\section{Optimal noise level and slice averaging in coupled electron--ion Monte Carlo}

A Monte Carlo walk of nuclei on a Born--Oppenheimer surface needs energy differences, and an electronic quantum Monte Carlo calculation supplies them with statistical noise. The noise can be compensated in the acceptance rule at the price of more rejections. Balancing these rejections against the cost of electronic sampling fixes an optimal noise level.

\subsection{Premises}

Let $\beta=1/k_BT$, and let the protons be distinguishable particles represented by closed paths of $P$ slices, $X=(\mathbf R_1,\dots,\mathbf R_P)$, where $\mathbf R_k$ contains all proton positions in slice $k$. With $\tau=\beta/P$, the target distribution in the primitive discretisation is
\begin{equation}
W(X)\propto \exp\Big[-K(X)-\tau\sum_{k=1}^{P}E(\mathbf R_k)\Big].
\label{eq:target}
\end{equation}
Here $E$ is the electronic ground-state energy including the proton--proton repulsion, and $K$ is the harmonic spring term, which depends on differences between adjacent slices.

A move selects one proton at random and displaces it by the same vector $\boldsymbol\delta$ in every slice. The density of $\boldsymbol\delta$ is symmetric, $g(\boldsymbol\delta)=g(-\boldsymbol\delta)$, with mean square length $\ell^2$. Such a rigid translation leaves $K$ unchanged, so the move from $X$ to $X'$ changes the exponent by
\begin{equation}
\Delta=\tau\sum_{k=1}^{P}D_k,\qquad D_k=E(\mathbf R_k')-E(\mathbf R_k),\qquad \frac{W(X')}{W(X)}=e^{-\Delta}.
\label{eq:delta}
\end{equation}

The electronic calculation is described by three assumptions.
\begin{enumerate}
\item It returns $D_k+\eta_k$, where $\eta_k$ is Gaussian with zero mean and known variance $\sigma^2$. Thus $\sigma$ is the noise of the energy \emph{difference} in one slice.
\item The $\eta_k$ are independent between slices and are drawn afresh at every attempted move. Their variance is the same for a move and its reverse.
\item Each slice uses $n$ independent electronic samples of the difference, each with variance $w^2$, so that $\sigma^2=w^2/n$. The value of $w$ does not depend on the slice or the displacement, and each sample costs a computing time $t_s$. This electronic time is taken as the whole cost of a move.
\end{enumerate}

\subsection{Noise after averaging over slices}

The quantity available to the acceptance test is
\begin{equation}
x=\tau\sum_{k=1}^{P}(D_k+\eta_k).
\end{equation}
It is a sum of independent Gaussian variables plus a constant, and is therefore Gaussian with mean $\Delta$. Variances of independent variables add, which gives its variance
\begin{equation}
s^2=\tau^2P\sigma^2=\frac{\beta^2\sigma^2}{P}.
\label{eq:slice}
\end{equation}
The factor $1/P$ results from independence. If all slices shared the same error $\eta$, then $x-\Delta=\tau P\eta=\beta\eta$, and the variance would be $\beta^2\sigma^2$.

\subsection{Acceptance with a noise penalty}

Accept the move with probability
\begin{equation}
q(x)=\min\!\big[1,\;e^{-x-s^2/2}\big].
\label{eq:penalty}
\end{equation}
Because the noise is fresh at each attempt, the transition probability of the nuclear walk contains the average of $q$ over $x$,
\begin{equation}
a(\Delta,s)=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}\,s}\,
e^{-(x-\Delta)^2/2s^2}\,q(x).
\end{equation}
The two branches of $q$ meet at $x=-s^2/2$. Below this point $q=1$, and the integral is a Gaussian tail,
\begin{equation}
\int_{-\infty}^{-s^2/2}\frac{dx}{\sqrt{2\pi}\,s}\,e^{-(x-\Delta)^2/2s^2}
=\frac12\,\mathrm{erfc}\!\left(\frac{s^2/2+\Delta}{\sqrt2\,s}\right).
\end{equation}
Above it, completing the square in the exponent gives
\begin{equation}
-\frac{(x-\Delta)^2}{2s^2}-x-\frac{s^2}{2}
=-\Delta-\frac{(x-\Delta+s^2)^2}{2s^2}.
\end{equation}
The integrand is thus $e^{-\Delta}$ times a normalised Gaussian centred at $\Delta-s^2$. The lower limit $-s^2/2$ lies a distance $s^2/2-\Delta$ above this centre. Adding the two parts,
\begin{equation}
a(\Delta,s)=\frac12\,\mathrm{erfc}\!\left(\frac{s^2/2+\Delta}{\sqrt2\,s}\right)
+\frac{e^{-\Delta}}2\,\mathrm{erfc}\!\left(\frac{s^2/2-\Delta}{\sqrt2\,s}\right).
\label{eq:acc}
\end{equation}

Replacing $\Delta$ by $-\Delta$ and multiplying by $e^{-\Delta}$ interchanges the two terms, so
\begin{equation}
a(\Delta,s)=e^{-\Delta}a(-\Delta,s).
\end{equation}
Together with the symmetry of $g$ and Eq.~\eqref{eq:delta}, this yields
\begin{equation}
W(X)\,g(\boldsymbol\delta)\,a(\Delta,s)=W(X')\,g(-\boldsymbol\delta)\,a(-\Delta,s),
\end{equation}
which is detailed balance. Under the stated noise assumptions, the penalty $s^2/2$ leaves the target distribution \eqref{eq:target} invariant at every noise level. The choice of $s$ is therefore a question of efficiency.

\subsection{Efficiency for small moves}

Take the small-move limit $\Delta\to0$ at fixed $s$. The two terms of Eq.~\eqref{eq:acc} become equal, and the acceptance is
\begin{equation}
A(s)=a(0,s)=\mathrm{erfc}\!\left(\frac{s}{2\sqrt2}\right).
\label{eq:small}
\end{equation}

In this limit acceptance is independent of the displacement and of earlier moves. Let $b_m$ be 1 if attempt $m$ is accepted and 0 otherwise. The displacements $\boldsymbol\delta_m$ are independent with zero mean, so the cross terms between different attempts vanish. The squared displacement summed over protons then has the expectation, after $M$ attempts,
\begin{equation}
\sum_{m=1}^{M}\langle b_m\rangle\langle|\boldsymbol\delta_m|^2\rangle=M\,A(s)\,\ell^2 .
\end{equation}

The number of electronic samples per attempt follows from $\sigma^2=w^2/n$ and Eq.~\eqref{eq:slice}:
\begin{equation}
N=Pn=\frac{Pw^2}{\sigma^2}=\frac{\beta^2w^2}{s^2}.
\label{eq:cost}
\end{equation}
At fixed $s$ this total does not depend on $P$: more slices require proportionally fewer samples in each.

Define the efficiency as the mean square displacement per unit computing time. It is
\begin{equation}
\mathcal E(s)=\frac{A(s)\,\ell^2}{N t_s}
=\frac{\ell^2}{\beta^2w^2t_s}\,f(s),\qquad
f(s)=s^2\,\mathrm{erfc}\!\left(\frac{s}{2\sqrt2}\right).
\label{eq:eff}
\end{equation}
With the proposal, temperature and electronic sampler fixed, the prefactor is constant, and the best noise level maximises $f$. For this purpose $s$ is treated as continuous.

\subsection{The optimum}

Differentiation gives
\begin{equation}
f'(s)=2s\,\mathrm{erfc}\!\left(\frac{s}{2\sqrt2}\right)-\frac{s^2}{\sqrt{2\pi}}\,e^{-s^2/8}.
\end{equation}
With $u=s/(2\sqrt2)$ this becomes
\begin{equation}
f'(s)=\frac{4\sqrt2\,u\,e^{-u^2}}{\sqrt\pi}\,\big[G(u)-u\big],\qquad
G(u)=\sqrt\pi\,e^{u^2}\mathrm{erfc}(u).
\label{eq:deriv}
\end{equation}
To count the zeros, insert the integral definition of $\mathrm{erfc}$ and shift its variable by $u$:
\begin{equation}
G(u)=2\int_0^\infty e^{-t^2-2ut}\,dt .
\end{equation}
The integrand decreases with $u$ for every $t>0$, so $G$ is strictly decreasing from $G(0)=\sqrt\pi$. Hence $G(u)-u$ is strictly decreasing, positive at $u=0$ and negative for $u>\sqrt\pi$. It has one zero $u_*$, where $f'$ changes from positive to negative. This zero gives the unique maximum of $f$ for $s>0$.

Numerical solution of $G(u_*)=u_*$ gives $u_*=0.8419$, and therefore
\begin{equation}
s_*=2\sqrt2\,u_*=2.381,\qquad
A(s_*)=\frac{u_*e^{-u_*^2}}{\sqrt\pi}=0.234.
\label{eq:opt}
\end{equation}
The second form of $A(s_*)$ follows from the condition $G(u_*)=u_*$. Inverting Eq.~\eqref{eq:slice} gives the corresponding noise per slice,
\begin{equation}
\boxed{\;\sigma_*=s_*\,k_BT\,\sqrt P\;}
\label{eq:sigma}
\end{equation}

\subsection{Illustration: path-integral protons}

Consider protons at $T=600$~K with $P=8$ slices. The thermal energy is $k_BT=51.7$~meV, and Eq.~\eqref{eq:sigma} gives
\begin{equation}
\sigma_*=348\ \text{meV}.
\end{equation}
The optimal noise in one slice is larger than $k_BT$. For a single classical slice at the same temperature, the optimum would be $123$~meV.

To convert the noise into a sample count, take a model electronic sampler with an assumed standard deviation $w=5$~eV per sample of the energy difference. Equation~\eqref{eq:cost} gives $n=w^2/\sigma_*^2=206.2$ samples per slice. Rounding up to the integer $n=207$ makes $N=1656$ samples per attempted move. The resulting noise is $s=\beta w/\sqrt N=2.376$, and the small-move acceptance is $0.235$.

For comparison, reducing the noise to $s=1$ would raise the acceptance to $0.617$, but would require $5.67$ times as many electronic samples per move as the continuous optimum. By Eq.~\eqref{eq:eff}, the efficiency would then be $0.465$ of its maximum. In this model, the higher acceptance does not repay the additional electronic sampling.

The efficiency rises to a single maximum at $s_*=2.381$ and then falls, while the acceptance decreases steadily with the noise level. The curves show $f(s)/f(s_*)$ and $A(s)$ in the small-move limit, with the proposal, temperature and electronic sampler held fixed; vertical lines mark $s=1$ and $s_*$.

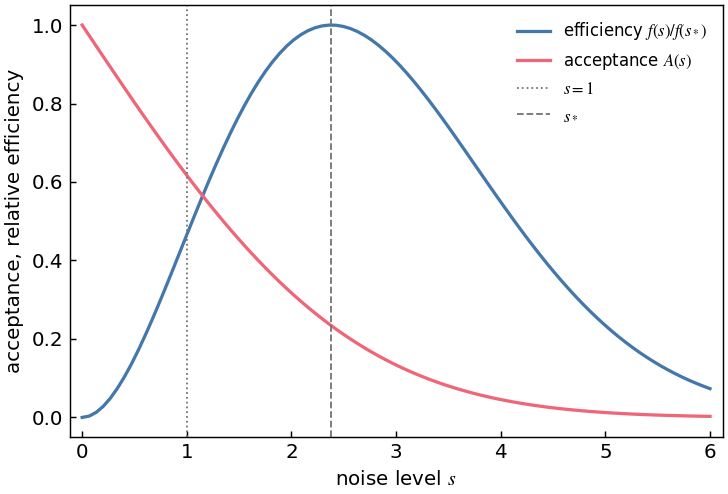

